## A pulse shorter than the nucleation lag

Silicon adatoms land on a $\mathrm{Si_3N_4}$ mask that starts without adatoms or nuclei. The model has these premises:

- Adatoms are supplied at a constant rate $F$ per area and lost at the rate $n/\tau$. Capture by nuclei is left out, so $n=F\tau(1-e^{-t/\tau})$.
- A critical cluster holds $i$ atoms, and one more atom makes it a stable nucleus. The nucleation rate is $J=Kn^{i+1}$ with constant $K$, and its steady value is $J_{ss}=K(F\tau)^{i+1}$.
- Nuclei neither vanish nor merge.

The assumed parameters are $\tau=$ 5 s, $i=3$ and $J_{ss}=$ 10⁹ $\mathrm{cm^{-2}\,s^{-1}}$. How many nuclei per area, $N$, have formed by the end of a pulse of $t_p=$ 8 s?

### Wrong attempt

**This solution is wrong.**

1. At long times $N$ tends to the line $J_{ss}(t-t_{lag})$, with
$$t_{lag}=\tau\left(1+\tfrac12+\tfrac13+\tfrac14\right),$$
which is 10.4 s.
2. At the end of the pulse, $N(t_p)=J_{ss}(t_p-t_{lag})$, which is −2.42 × 10⁹ $\mathrm{cm^{-2}}$.
3. A density cannot be negative, so $N(t_p)=0$: the pulse leaves the mask free of nuclei.

**Pause and predict:** what sign does $J$ have during the pulse?

### Symptom and faulty line

For every $t>0$ the adatom density is positive, and so is $J$. The integral of a positive rate is positive, so neither a negative density nor zero can be right.

The faulty line is step 2. It uses the long-time line at a time before $t_{lag}$. Step 3 then hides the symptom by replacing the negative value with zero.

**Pause and predict:** which integral replaces step 2?

### Mended derivation

Integrate the rate from the start of the pulse:
$$N(t)=J_{ss}\int_0^t\left(1-e^{-s/\tau}\right)^{i+1}ds .$$

Put $v=1-e^{-s/\tau}$, so that $ds=\tau\,dv/(1-v)$, and write $u=1-e^{-t/\tau}$ for the upper limit. The geometric sum gives
$$\frac{v^{i+1}}{1-v}=\frac{1}{1-v}-\sum_{k=0}^{i}v^k .$$

**Pause and predict:** what does the first term contribute?

It gives $-\tau\ln(1-u)=t$. The whole integral is therefore
$$\boxed{N(t)=J_{ss}\left[t-\tau\sum_{k=1}^{i+1}\frac{u^k}{k}\right]}$$

As $t\to\infty$, $u\to1$ and the sum becomes $1+\tfrac12+\dots+\tfrac1{i+1}$. This recovers the line and its lag.

### Size of the error

At the end of the pulse $u=$ 0.798, and the boxed formula gives $N(t_p)=$ 1.06 × 10⁹ $\mathrm{cm^{-2}}$.

The answer "zero" misses all of these nuclei. The line before it was set to zero is too low by 3.48 × 10⁹ $\mathrm{cm^{-2}}$, or 3.27 times the correct density.

**Pause and predict:** how does the line's error shrink with time?

Subtracting the line from the boxed formula leaves $J_{ss}\tau\sum_{k=1}^{i+1}(1-u^k)/k$. For $0<u<1$, $1-u^k\le k(1-u)$, so
$$0<N(t)-J_{ss}(t-t_{lag})\le(i+1)J_{ss}\tau e^{-t/\tau}.$$
The line may replace the full formula when this bound is small compared with $J_{ss}(t-t_{lag})$, which requires $t>t_{lag}$.

The gap between the boxed formula and the long-time line narrows steadily, until the two curves can hardly be told apart. Both are plotted against time under continued supply, with $\tau=$ 5 s, $i=3$ and $J_{ss}=$ 10⁹ $\mathrm{cm^{-2}\,s^{-1}}$ held fixed. At the end of the pulse the line is still below zero, while the boxed formula is already positive.

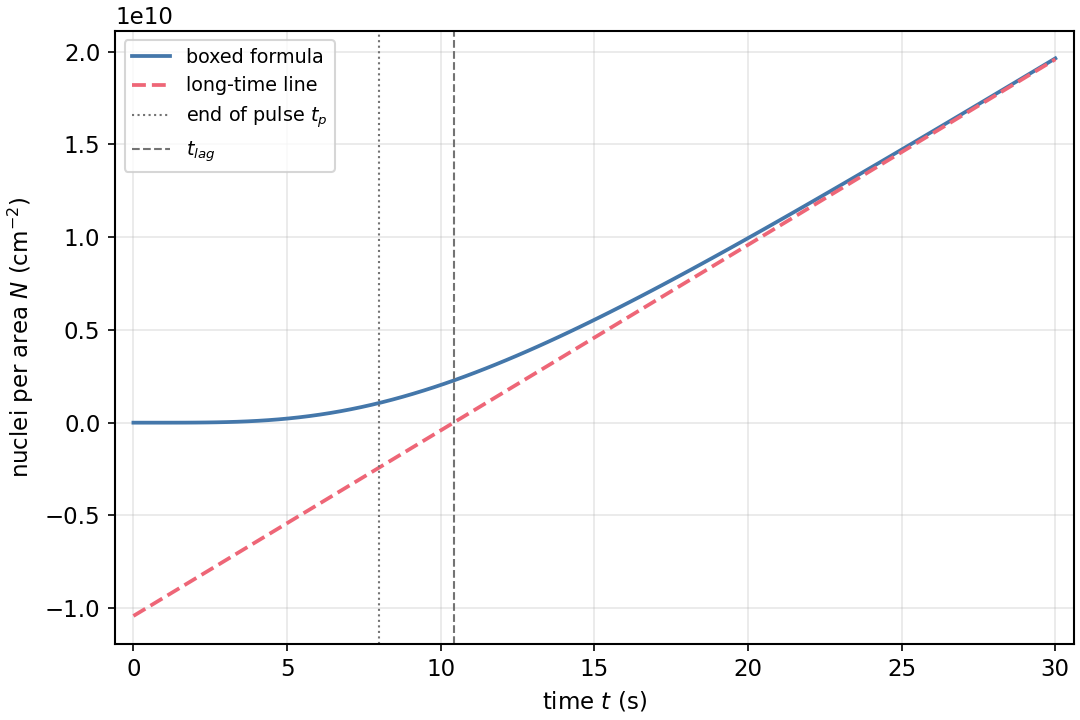

